**Result.** A doped barrier transfers electrons across an undoped spacer into a channel. Their sheet density is

$$n_s=\sqrt{N_d^2D^2+\frac{2\varepsilon N_dV_0}{q}}-N_dD,\qquad D=d_s+d_0,\qquad qV_0=\Delta E_c-E_0-\delta .$$

**Conventions.** SI units are used, and $q>0$ is the elementary charge. The junction is the plane $z=0$. The channel fills $0<z<L$, the spacer fills $-d_s<z<0$, and the barrier beyond the spacer holds $N_d$ donors per volume. Energies are electron energies, counted from the channel band edge just inside the junction, at $z=0^+$. The barrier edge at $z=0^-$ therefore lies at $\Delta E_c$. The depth $\delta>0$ is the distance of the Fermi level below the barrier edge in neutral doped material.

**Premises.**

- The system is in equilibrium at zero temperature and uniform in the plane of the layers.
- Barrier and channel have the same permittivity $\varepsilon$.
- The junction carries no fixed sheet charge, and the field below the channel is zero.
- The donors have a single level at depth $\delta$. The Fermi level in neutral barrier material coincides with it, which is the limit of vanishing compensation taken after the limit of zero temperature.
- Channel electrons have an isotropic parabolic mass $m$, one valley and two spin states. They are confined by hard walls at $0$ and $L$, and they interact through their mean electrostatic field.
- One subband is occupied, and its energy is kept to first order in $n_s$.

## Comment 1. On “the donors are fully depleted up to a sharp edge”

The sharp edge follows from the premises. With charge density $\rho$, Poisson's equation for the band edge reads

$$\frac{d^2E_c}{dz^2}=\frac{q\rho}{\varepsilon}.$$

The sign is positive because the electron energy is $-q$ times the potential, while the potential has curvature $-\rho/\varepsilon$.

Start in neutral doped material, where $E_c$ is constant, and move towards the junction. Let $z=-d_s-W$ be the plane where $E_c$ leaves its constant value. There are two cases.

- *It leaves downwards.* The donor level then lies below the Fermi level, so the donors are occupied and neutral. The curvature is zero and the initial slope is zero, so the edge cannot leave its constant value. This case is contradictory.
- *It leaves upwards.* The donor level then lies above the Fermi level, so every donor is empty and $\rho=qN_d$. The curvature is positive, the slope grows from zero, and the edge keeps rising as far as the spacer.

The second case remains. It gives full ionisation over a width $W$ and neutrality behind it. Since $E_c$ never falls below its neutral value, it stays at least $\delta$ above the Fermi level throughout the barrier. At zero temperature the barrier therefore holds no free electrons, and the donors are its sole charge.

## Comment 2. On “charge neutrality gives $n_s=N_dW$”

Neutrality of the whole stack would not suffice, because a gate also carries charge. What is needed is a pair of planes with zero field. One lies in the neutral part of the barrier and the other lies below the channel. Gauss's law between them gives zero enclosed charge:

$$qN_dW-qn_s=0\quad\Longrightarrow\quad W=\frac{n_s}{N_d}.$$

The slope of the band edge at the junction follows from one integration of Poisson's equation across the depleted layer:

$$\left.\frac{dE_c}{dz}\right|_{z=0^-}=\frac{q^2N_dW}{\varepsilon}=\frac{q^2n_s}{\varepsilon}.$$

The spacer has no charge, so this slope holds throughout it. With no sheet charge at the junction and equal permittivities, the slope at $z=0^+$ is the same.

## Comment 3. On “the band bending in the barrier”

Let $s=z+d_s+W$ be the distance from the depletion edge. Within the doped layer the slope is $q^2N_ds/\varepsilon$, so the edge rises by

$$\int_0^W\frac{q^2N_ds}{\varepsilon}\,ds=\frac{q^2N_dW^2}{2\varepsilon}=\frac{q^2n_s^2}{2\varepsilon N_d}.$$

Across the spacer it rises by a further $q^2n_sd_s/\varepsilon$. It arrives at $\Delta E_c$, so its value in neutral material is

$$E_c^{\rm neutral}=\Delta E_c-\frac{q^2n_sd_s}{\varepsilon}-\frac{q^2n_s^2}{2\varepsilon N_d}.$$

Both corrections carry a minus sign because this path runs from the junction back into the barrier. The Fermi level lies $\delta$ lower:

$$E_F=\Delta E_c-\delta-\frac{q^2n_sd_s}{\varepsilon}-\frac{q^2n_s^2}{2\varepsilon N_d}. \tag{A}$$

## Comment 4. On “the channel Fermi level is $E_0+q^2n_sd_0/\varepsilon$”

This linear law contains two effects: the subband bottom moves with the field, and the subband fills. The length $d_0$ collects both.

**The empty well.** For hard walls the lowest envelope and its energy are

$$\psi(z)=\sqrt{\frac2L}\sin\frac{\pi z}{L},\qquad E_0=\frac{\pi^2\hbar^2}{2mL^2}.$$

**The field inside the channel.** Put $u=z/L$. The fraction of electrons between the junction and $z$ is

$$P(u)=\int_0^u2\sin^2(\pi v)\,dv=u-\frac{\sin2\pi u}{2\pi}.$$

The field below the channel vanishes, so the slope at $z$ comes from the electrons beyond $z$. The channel edge $U(z)$, with $U(0)=0$, obeys

$$\frac{dU}{dz}=\frac{q^2n_s}{\varepsilon}\,[1-P].$$

**The shift of the subband.** The potential $U$ is itself proportional to $n_s$. A change of the envelope caused by $U$ therefore alters the energy at order $n_s^2$ and higher. To first order the shift is the mean of $U$ in the unperturbed state. Integration by parts gives

$$\langle U\rangle=\int_0^L|\psi|^2U\,dz=\int_0^L(1-P)\frac{dU}{dz}\,dz=\frac{q^2n_sL}{\varepsilon}\int_0^1(1-P)^2\,du .$$

The boundary term is zero because $U(0)=0$ and $P(1)=1$. To evaluate the last integral, expand the square of $1-u+\sin(2\pi u)/(2\pi)$. The three terms give $1/3$, $1/(2\pi^2)$ and $1/(8\pi^2)$. Hence

$$\langle U\rangle=\frac{q^2n_s}{\varepsilon}\,\gamma L,\qquad \gamma=\frac13+\frac{5}{8\pi^2}.$$

**The filling.** Two spin states fill a disc of radius $k_F$, so $n_s=k_F^2/(2\pi)$. The Fermi level lies above the subband bottom by

$$\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2n_s}{m}.$$

**The sum.** Adding $E_0$, the shift and the filling gives

$$E_F=E_0+\frac{q^2n_sd_0}{\varepsilon},\qquad d_0=\gamma L+\frac{\pi\varepsilon\hbar^2}{mq^2}. \tag{B}$$

The first part of $d_0$ is electrostatic. The second expresses the finite density of states as a length. It is one quarter of the effective Bohr radius $4\pi\varepsilon\hbar^2/(mq^2)$ and does not depend on $L$. Thus $d_0$ is not simply the mean distance of the electrons from the junction, which is $L/2$ in this symmetric envelope.

## Comment 5. On “one subband is occupied”

This premise can be tested after $n_s$ has been found. Integrating the slope in Comment 4 once more gives

$$U=\frac{q^2n_sL}{\varepsilon}\left[u-\frac{u^2}{2}+\frac{1-\cos2\pi u}{4\pi^2}\right].$$

In the hard-wall state of index $j\ge2$ the means are $\langle u\rangle=1/2$, $\langle u^2\rangle=1/3-1/(2\pi^2j^2)$ and $\langle\cos2\pi u\rangle=0$. Its energy to first order is therefore

$$E_j=j^2E_0+\frac{q^2n_sL}{\varepsilon}\left[\frac13+\frac1{4\pi^2}+\frac1{4\pi^2j^2}\right].$$

The second subband is empty if $E_F<E_2$. Subtracting the energy of the first subband bottom from both sides turns this into

$$\frac{\pi\hbar^2n_s}{m}<3E_0-\frac{5}{16\pi^2}\frac{q^2n_sL}{\varepsilon}. \tag{C}$$

Condition (C) also keeps the higher subbands empty. Its left side is positive, so $q^2n_sL/(16\pi^2\varepsilon)<3E_0/5$. From $j=2$ to any higher $j$, the bracket in $E_j$ falls by less than $1/(16\pi^2)$, while $j^2E_0$ grows by at least $5E_0$. Every higher level therefore lies above $E_2$.

## Comment 6. On “equating the Fermi levels and solving”

In equilibrium (A) and (B) describe the same level. Equating them and collecting the terms in $n_s$ gives

$$qV_0=\frac{q^2}{\varepsilon}\left[Dn_s+\frac{n_s^2}{2N_d}\right]. \tag{D}$$

Since $n_s/N_d=W$, the bracket equals $n_s(D+W/2)$. The factor one half is thus the position of the donor charge: the centre of the depleted layer lies $W/2$ behind the spacer.

Multiplication by $2\varepsilon N_d/q^2$ produces the quadratic

$$n_s^2+2N_dD\,n_s-\frac{2\varepsilon N_dV_0}{q}=0 .$$

For $V_0>0$ the product of its roots is negative, so one root is positive and the other negative. A density must be positive, which selects the plus sign before the square root:

$$n_s=-N_dD+\sqrt{N_d^2D^2+\frac{2\varepsilon N_dV_0}{q}} .$$

For $V_0\le0$ there is no positive root, and the channel stays empty. The condition for transfer is $\Delta E_c>E_0+\delta$: the donor level must lie above the lowest level of the empty well when the bands are flat.

## Comment 7. On “equilibrium”: the same equation from an energy minimum

The balance of levels can be checked by counting energy. Let $n$ electrons per area move from the donors to the channel. With flat bands each electron leaves the level $\Delta E_c-\delta$ and reaches $E_0$. Filling the subband costs $\pi\hbar^2n^2/(2m)$ per area. The electric field stores $\varepsilon/2$ times its square per volume, which integrates to three parts:

- depleted layer: $\displaystyle\frac{\varepsilon}{2}\int_0^{n/N_d}\left(\frac{qN_ds}{\varepsilon}\right)^2ds=\frac{q^2n^3}{6\varepsilon N_d}$;
- spacer: $\displaystyle\frac{q^2n^2d_s}{2\varepsilon}$;
- channel: $\displaystyle\frac{q^2n^2}{2\varepsilon}\int_0^L(1-P)^2dz=\frac{q^2n^2\gamma L}{2\varepsilon}$.

The filling energy and the channel field energy combine into $q^2n^2d_0/(2\varepsilon)$. The total energy per area is

$$\mathcal E(n)=-qV_0\,n+\frac{q^2D}{2\varepsilon}n^2+\frac{q^2}{6\varepsilon N_d}n^3 .$$

Setting $d\mathcal E/dn=0$ returns (D). The second derivative, $q^2(D+n/N_d)/\varepsilon$, is positive for $n\ge0$, so the solution is a minimum. The factor one half in the channel field energy is consistent with the full shift $\langle U\rangle$ in Comment 4, because the shift is the derivative of that energy with respect to $n$.

## Comment 8. On “heavier doping and a thinner spacer raise the density”

Differentiating (D) at fixed $V_0$ gives both slopes:

$$\frac{\partial n_s}{\partial D}=-\frac{N_dn_s}{n_s+N_dD},\qquad
\frac{\partial n_s}{\partial N_d}=\frac{n_s^2}{2N_d(n_s+N_dD)} .$$

The first is negative and the second positive. Since $D=d_s+d_0$, the first is also the slope with respect to the spacer thickness.

Doping cannot raise the density without bound. Dropping the positive term $n_s^2/(2N_d)$ from (D) shows that

$$n_s<n_\infty=\frac{\varepsilon V_0}{qD},$$

and $n_s$ tends to $n_\infty$ as $N_d\to\infty$, where the depleted layer shrinks to a sheet at the spacer. In the opposite limit $N_d\to0$, the density approaches $\sqrt{2\varepsilon N_dV_0/q}$. The spacer then drops out because $W$ grows beyond $D$.

## Comment 9. On “the barrier is thick”

Thick means that a neutral slab survives between the layer depleted by the channel and the layer depleted by the gate. Let the doped layer have thickness $t$ and touch the gate directly. Let the barrier edge at the gate lie $\phi_b$ above the gate's Fermi level, and let no current flow through the barrier. A gate voltage $V_g$, counted relative to the channel, shifts the gate's Fermi level by $-qV_g$. From the slab to the gate the edge therefore rises by $\phi_b-\delta-qV_g$. For a positive rise, the integration of Comment 3 gives the gate-side width

$$W_g=\sqrt{\frac{2\varepsilon(\phi_b-\delta-qV_g)}{q^2N_d}} .$$

The condition for a thick barrier is $t>W+W_g$. While it holds, the field is zero in the slab and $V_g$ does not enter (D). Hence $\partial n_s/\partial V_g=0$: the gate moves its own depletion edge and leaves the channel density unchanged. As the gate voltage is lowered, the slab vanishes when $W_g=t-W$, at

$$V_g^*=\frac{\phi_b-\delta}{q}-\frac{qN_d(t-W)^2}{2\varepsilon}. \tag{E}$$

For $V_g^*<V_g<(\phi_b-\delta)/q$ the channel density in this model is thus independent of the gate voltage.

## Comment 10. On “inserting numbers”: a model InAlAs/InGaAs junction on InP

The model is a lattice-matched stack with an InAlAs-type barrier and an InGaAs-type channel. The field below the channel is zero by premise, so no property of the InP substrate enters.

The chosen layers have $N_d=$ 2 × 10¹⁸ cm$^{-3}$, $d_s=$ 5 nm, $L=$ 10 nm and $t=$ 30 nm. The assumed parameters are a relative permittivity of 12.5 in both layers, a channel mass of 0.04 electron masses, $\Delta E_c=$ 0.5 eV, $\delta=$ 0.05 eV and $\phi_b=$ 0.6 eV. The results belong to this model at zero temperature.

**Channel.** The empty well has $E_0=$ 94.0 meV. The electrostatic part of $d_0$ is 3.97 nm and the density-of-states part is 4.13 nm. Together they give $d_0=$ 8.10 nm and $D=$ 13.1 nm.

**Density.** The available voltage is $V_0=$ 0.356 V, and the formula yields

$n_s=$ 1.47 × 10¹² cm$^{-2}$, with a depleted width $W=$ 7.33 nm.

The energy $qV_0$ divides among the three terms of (D) as follows.

| Part | Energy (meV) |
|---|---|
| depleted layer, $q^2n_s^2/(2\varepsilon N_d)$ | 77.8 |
| spacer, $q^2n_sd_s/\varepsilon$ | 106 |
| channel, $q^2n_sd_0/\varepsilon$ | 172 |
| sum, $qV_0$ | 356 |

**Premises tested.** The subband is filled to 87.8 meV above its bottom. The right side of (C) is 275 meV, which is larger, so one subband is occupied. At $V_g=0$ the gate depletes 19.5 nm. Together with $W$ this is less than $t$, so a neutral slab exists. By (E) it vanishes at $V_g^*=$ −0.194 V.

**Effect of the two lengths.** One extra nanometre of spacer changes the density at the initial rate of −7.18 × 10¹⁰ cm$^{-2}$. Setting $d_0=0$ while keeping $V_0$ would give 2.29 × 10¹² cm$^{-2}$, which is 1.56 times the density of the full model.

The two doping limits of Comment 8 are plotted here for the model junction, with $N_d$ varied, $d_s=$ 5 nm, $L=$ 10 nm and the assumed parameters held fixed, and the barrier taken thick enough to keep a neutral slab. The density follows the square-root law at light doping and levels off towards $n_\infty=$ 1.88 × 10¹² cm$^{-2}$ at heavy doping, staying below both limits throughout.

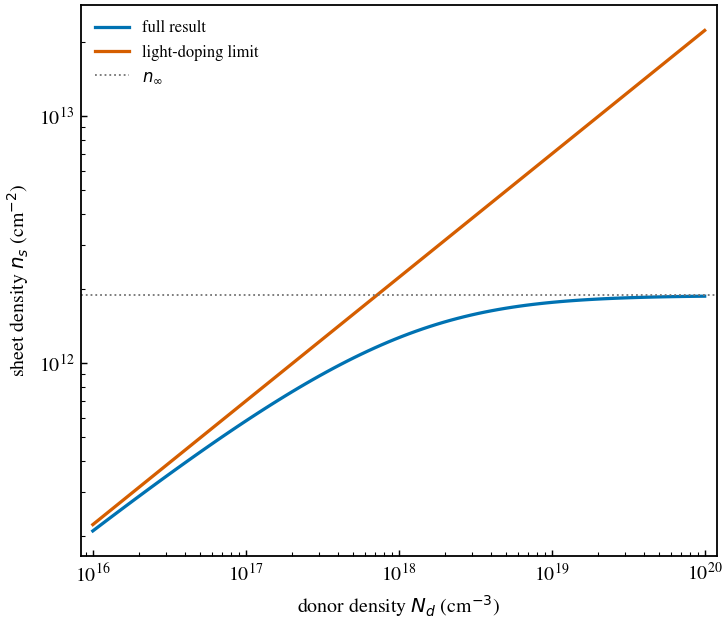

